Dear colleague,

The pair distribution function $g(r)$ that you obtain by diffraction determines the mean force between two atoms of a liquid, and with it the reversible work needed to bring them from infinity to a distance $r$. I derive both statements below, show that this work tends to the pair potential at low density, and finish with numbers for a model of liquid aluminium.

### Premises and conventions

1. The liquid consists of $N$ identical classical particles of mass $m$ in a periodic cubic box of volume $V$, in canonical equilibrium at temperature $T$. I write $\rho=N/V$ and $\beta=1/k_BT$.
2. The Hamiltonian is $\sum_i p_i^2/2m+U(\mathbf r_1,\dots,\mathbf r_N)$. The potential energy $U$ does not depend on $T$ and is unchanged by an exchange of particles or by a common translation. It may contain many-body terms.
3. The factor $e^{-\beta U}$ is continuously differentiable in the positions, so that its integrals over the box may be differentiated under the integral sign. I consider separations at which $g>0$.
4. The liquid is a single homogeneous, isotropic phase. In the thermodynamic limit, $N,V\to\infty$ at fixed $\rho$, the function $g$ depends on the distance $r=|\mathbf r_1-\mathbf r_2|$ alone, $g\to1$ as $r\to\infty$, and $g-1$ is absolutely integrable over space. The thermodynamic limit is taken before $r\to\infty$, and I assume that both limits may be exchanged with derivatives.

A radial force counts as positive when it pushes the pair apart. Work counts as positive when an external agent does it on the liquid.

### Step 1. The pair distribution as a constrained integral

The canonical weight is a product of a momentum factor and a position factor. Integrating out the momenta leaves the probability density $e^{-\beta U}/Z$ for the positions, where

$$Z=\int e^{-\beta U}\,d\mathbf r_1\cdots d\mathbf r_N .$$

Now leave the positions of particles 1 and 2 out of the integration and define

$$Z_2(\mathbf r_1,\mathbf r_2)=\int e^{-\beta U}\,d\mathbf r_3\cdots d\mathbf r_N . \tag{1}$$

The ratio $Z_2/Z$ is the probability density for finding particle 1 at $\mathbf r_1$ and particle 2 at $\mathbf r_2$. Any of the $N(N-1)$ ordered pairs can occupy these two places, and by premise 2 each does so with the same probability. The density of pairs is therefore $N(N-1)Z_2/Z$, and $g$ is defined as this density divided by $\rho^2$:

$$g(\mathbf r_1,\mathbf r_2)=\frac{N(N-1)}{\rho^2}\,\frac{Z_2(\mathbf r_1,\mathbf r_2)}{Z}. \tag{2}$$

I define the potential of mean force by

$$w=-k_BT\ln g . \tag{3}$$

Inserting (2) gives

$$w=-k_BT\ln Z_2(\mathbf r_1,\mathbf r_2)-k_BT\ln\frac{N(N-1)}{\rho^2Z}. \tag{4}$$

The last term contains neither $\mathbf r_1$ nor $\mathbf r_2$, so it drops out of gradients and of differences between two separations. Premise 4 fixes the zero of the scale: $w\to0$ as $r\to\infty$.

### Step 2. The gradient of $w$ gives the mean force

Select those configurations in which particles 1 and 2 are at given positions. The conditional probability density of the remaining particles is the full density $e^{-\beta U}/Z$ divided by the density $Z_2/Z$ of the condition:

$$P(\mathbf r_3,\dots,\mathbf r_N\,|\,\mathbf r_1,\mathbf r_2)=\frac{e^{-\beta U}}{Z_2}. \tag{5}$$

This is also the canonical distribution of $N-2$ particles moving in the field of two particles clamped at $\mathbf r_1$ and $\mathbf r_2$. An average over the selected configurations of your undisturbed sample thus equals an average with the pair held fixed. I denote either by $\langle\cdots\rangle_{12}$.

In any one configuration the force on particle 1 is $\mathbf F_1=-\nabla_1U$. Its average with the weight (5) is

$$\langle\mathbf F_1\rangle_{12}=\frac1{Z_2}\int(-\nabla_1U)\,e^{-\beta U}\,d\mathbf r_3\cdots d\mathbf r_N .$$

The chain rule gives $(-\nabla_1U)\,e^{-\beta U}=k_BT\,\nabla_1e^{-\beta U}$. Since $\mathbf r_1$ is not an integration variable, premise 3 lets me move the gradient outside the integral, and what remains inside is (1):

$$\langle\mathbf F_1\rangle_{12}=k_BT\,\frac{\nabla_1Z_2}{Z_2}=k_BT\,\nabla_1\ln Z_2 .$$

Comparison with (4) yields the first result,

$$\boxed{\;\langle\mathbf F_1\rangle_{12}=-\nabla_1w\;} \tag{6}$$

In the isotropic liquid $\nabla_1w=w'(r)\,\mathbf e$, where $\mathbf e=(\mathbf r_1-\mathbf r_2)/r$ points from particle 2 to particle 1. The mean force therefore lies along the line of centres, $\langle\mathbf F_1\rangle_{12}=F(r)\,\mathbf e$, with

$$F(r)=-w'(r)=k_BT\,\frac{g'(r)}{g(r)}. \tag{7}$$

Where your curve rises with $r$, the mean force is repulsive, and where it falls, the mean force is attractive. At each maximum and minimum of $g$ it vanishes.

### Step 3. The function $w$ is the reversible work

Hold particle 2 fixed and let an external agent move particle 1 along a path from separation $R$ to separation $r$, at constant $N$, $V$ and $T$. By a reversible displacement I mean the limit of slow motion in which the other particles have the equilibrium distribution (5) at every stage and particle 1 gains no kinetic energy.

The agent must then balance the mean force by applying, on average, $-\langle\mathbf F_1\rangle_{12}$. The clamp on particle 2 does no work, because that particle does not move. By (6), the work done is

$$W(R\to r)=-\int\langle\mathbf F_1\rangle_{12}\cdot d\mathbf r_1=\int\nabla_1w\cdot d\mathbf r_1=w(r)-w(R). \tag{8}$$

The integrand is a gradient, so the work is the same for all paths between these end points on which $g>0$. Letting $R\to\infty$ and using $w(\infty)=0$ gives the reversible work theorem:

$$\boxed{\;W(\infty\to r)=\int_r^\infty F(s)\,ds=w(r)=-k_BT\ln g(r)\;} \tag{9}$$

This work is a change of Helmholtz free energy. With the pair clamped, the other particles have the free energy

$$A_2=-k_BT\ln\frac{Z_2}{(N-2)!\,\Lambda^{3(N-2)}},$$

where the thermal wavelength $\Lambda=h/\sqrt{2\pi mk_BT}$, with Planck's constant $h$, comes from the momentum integrals. The denominator does not depend on the separation, so (4) gives $A_2(r)-A_2(R)=w(r)-w(R)$.

The change of mean energy follows in the same way. Differentiating (1) with respect to $\beta$ gives $\langle U\rangle_{12}=-\partial\ln Z_2/\partial\beta$, and the mean kinetic energy is constant at fixed $T$. Bringing the pair from infinity therefore changes the energy by

$$\Delta E=\left(\frac{\partial(\beta w)}{\partial\beta}\right)_{\rho,r}=w-T\left(\frac{\partial w}{\partial T}\right)_{\rho,r}.$$

By the first law, the heat taken from the bath is $\Delta E-w=-T(\partial w/\partial T)_{\rho,r}$. Your curve at one temperature gives the work, and its temperature derivative at fixed density gives the heat.

### Step 4. The limit of low density

For this step I add a premise. The energy is a sum of pair terms, $U=\sum_{i<j}u(r_{ij})$, with a potential $u$ that is independent of density and vanishes at infinity. It is stable, meaning that $U/N$ has a lower bound independent of $N$, and its Mayer function

$$f(r)=e^{-\beta u(r)}-1$$

is absolutely integrable. Stability bounds $u$ from below, so $f$ is also bounded.

Split $U$ into the term $u(r)$ of the chosen pair, the terms that couple this pair to the others, and the energy of the others among themselves. With $f_{ij}=f(r_{ij})$, each other particle $j$ contributes the coupling factor

$$(1+f_{1j})(1+f_{2j})=1+\phi_j,\qquad \phi_j=f_{1j}+f_{2j}+f_{1j}f_{2j}.$$

Equation (1) becomes

$$Z_2=e^{-\beta u(r)}\,Z_0\,\Big\langle\prod_{j=3}^N(1+\phi_j)\Big\rangle_0 , \tag{10}$$

where $Z_0$ and $\langle\cdots\rangle_0$ are the configuration integral and the average for the $N-2$ particles with the pair absent. The factor $Z_0$ does not depend on $r$.

Multiply out the product and collect the terms with equal numbers of factors $\phi$. In terms of the $n$-particle densities $\rho_0^{(n)}$ of the system without the pair,

$$\Big\langle\prod_{j=3}^N(1+\phi_j)\Big\rangle_0=1+\int\rho_0^{(1)}\phi_3\,d\mathbf r_3+\frac12\iint\rho_0^{(2)}\phi_3\phi_4\,d\mathbf r_3\,d\mathbf r_4+\cdots$$

Translation invariance gives $\rho_0^{(1)}=(N-2)/V$, which tends to $\rho$. For a stable potential with absolutely integrable $f$, the convergence theorem for Mayer expansions bounds $\rho_0^{(n)}$ at small density by $(K\rho)^n$, with a constant $K$. The term with $n$ factors is then at most $(K\rho\int|\phi_3|\,d\mathbf r_3)^n/n!$ in magnitude, and the terms with $n\ge2$ add up to $O(\rho^2)$.

The first-order term is $\rho\,[2b+C(r)]$, where

$$b=\int f_{13}\,d\mathbf r_3,\qquad C(r)=\int f_{13}f_{23}\,d\mathbf r_3 .$$

Because $f$ is bounded, integrable and zero at infinity, dominated convergence gives $C(r)\to0$ as $r\to\infty$. By (2), $g(r)/g(R)=Z_2(r)/Z_2(R)$. Inserting (10) and letting $R\to\infty$, I obtain

$$g(r)=e^{-\beta u(r)}\,\frac{1+\rho\,[2b+C(r)]+O(\rho^2)}{1+2\rho b+O(\rho^2)}=e^{-\beta u(r)}\left[1+\rho\,C(r)+O(\rho^2)\right].$$

Taking the logarithm gives the third result,

$$\boxed{\;w(r)=u(r)-k_BT\rho\,C(r)+O(\rho^2)\;} \tag{11}$$

Hence $w\to u$ as $\rho\to0$ at fixed $T$ and $r$. The first correction comes from a third particle that interacts with both members of the pair. If $u\ge0$ everywhere, then $f\le0$ and $C\ge0$, so this correction lowers the work or leaves it unchanged. At finite density the quantity that (9) extracts from your data includes such contributions of the surrounding particles along with $u$.

### Step 5. From the diffraction pattern to $w$

I take as a premise that your corrected intensities give the static structure factor

$$S(q)=\frac1N\Big\langle\sum_{i,j}e^{-i\mathbf q\cdot(\mathbf r_i-\mathbf r_j)}\Big\rangle .$$

The $N$ terms with $i=j$ contribute 1. The others are an integral over the pair density $\rho^2g$ and contribute $\rho\int g\,e^{-i\mathbf q\cdot\mathbf r}d\mathbf r$. For a nonzero wave vector of the periodic box the exponential integrates to zero, so $g$ may be replaced by $g-1$. In the thermodynamic limit the angular integration then gives

$$S(q)-1=\frac{4\pi\rho}{q}\int_0^\infty r\,[g(r)-1]\sin qr\,dr .$$

Inverting this sine transform yields

$$g(r)=1+\frac1{2\pi^2\rho r}\int_0^\infty q\,[S(q)-1]\sin qr\,dq . \tag{12}$$

Equations (12), (7) and (9) lead from the pattern to the mean force and the work under premises 1 to 4, without the pair additivity of Step 4. If the inversion returns $g+\delta$ in place of $g$, then (3) shows that the inferred work is shifted by

$$\delta w=-k_BT\ln(1+\delta/g). \tag{13}$$

### A numerical illustration

Consider a diffraction run on liquid aluminium at $T$ = 943 K, where $k_BT$ = 81.3 meV. To stand for the outcome of (12), I assume the model curve

$$g(r)=1+D(r)\cos\theta,\qquad D(r)=B\,\frac ar\,e^{-(r-a)/\xi},\qquad\theta=q_0(r-a),$$

for $r\ge r_c$. The assumed parameters are $B$ = 1.6, $a$ = 2.9 Å, $\xi$ = 1.6 Å, $q_0$ = 2.7 Å⁻¹ and $r_c$ = 2.4 Å. The results below belong to this model and are not measured properties of the metal. The curve inside $r_c$ is not needed, since a radial path from infinity to $r\ge r_c$ does not enter that region.

The model satisfies $g>0$ throughout its range. The cosine is positive from $r_c$ up to $a+\pi/2q_0$ = 3.48 Å. There the decreasing envelope $D$ has already fallen to 0.926, which is less than 1.

Differentiating the model curve and using (7) gives

$$F(r)=-k_BT\,\frac{D(r)\left[(1/r+1/\xi)\cos\theta+q_0\sin\theta\right]}{1+D(r)\cos\theta}. \tag{14}$$

The force vanishes where $\tan\theta=-(1/r+1/\xi)/q_0$. The table lists the first three roots of this equation, together with one chosen distance on each flank of the first peak.

| Position on the curve | $r$ (Å) | $g$ | $w/k_BT$ | $w$ (meV) | $F$ (meV/Å) |
|---|---|---|---|---|---|
| Inner flank | 2.50 | 2.12 | −0.753 | -61.2 | 173 |
| First maximum | 2.77 | 2.71 | −0.996 | -80.9 | 0 |
| Outer flank | 3.40 | 1.22 | −0.198 | -16.1 | −189 |
| First minimum | 3.95 | 0.419 | 0.870 | 70.7 | 0 |
| Second maximum | 5.12 | 1.22 | −0.196 | -16.0 | 0 |

The mean force is repulsive on the inner flank and attractive on the outer flank, so on both sides it points toward the first maximum of $g$, which is a minimum of $w$. An assumed error $\delta$ = 0.05 in your curve would, by (13), shift $w$ by −1.5 meV at the first maximum and by −9.2 meV at the first minimum. The shift is larger in magnitude at the minimum because $g$ is smaller there.

Each maximum of $g$ is a well of $w$ and each minimum a barrier, with the mean force passing through zero at both, as the figure shows for the model curve with the parameters above at $T$ = 943 K. The work (9) is drawn in units of $k_BT$ and the force (14) in units of $q_0k_BT$, from $r_c$ outward. Both oscillate about zero and die away as $g$ approaches 1.

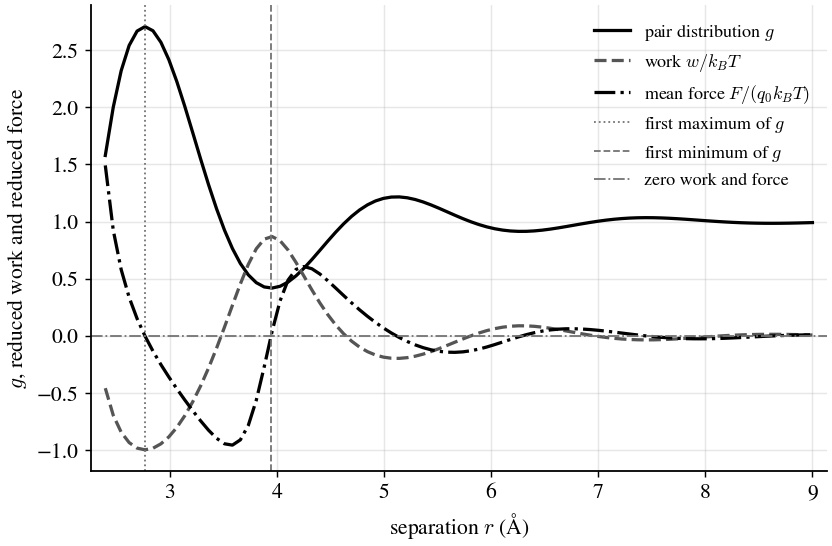

Integrating the force (14) numerically from the first maximum outward gives -80.9 meV, in agreement with the value of $-k_BT\ln g$ in the table, as (9) requires. This work is negative: the model liquid does net work on the agent when two atoms are brought reversibly from infinity to the nearest-neighbour distance. To pull them reversibly from that distance out to the first minimum of $g$, you would by (8) have to supply

$$W=k_BT\ln\frac{g_{\text{first maximum}}}{g_{\text{first minimum}}},$$

which is 152 meV, or 1.87 $k_BT$.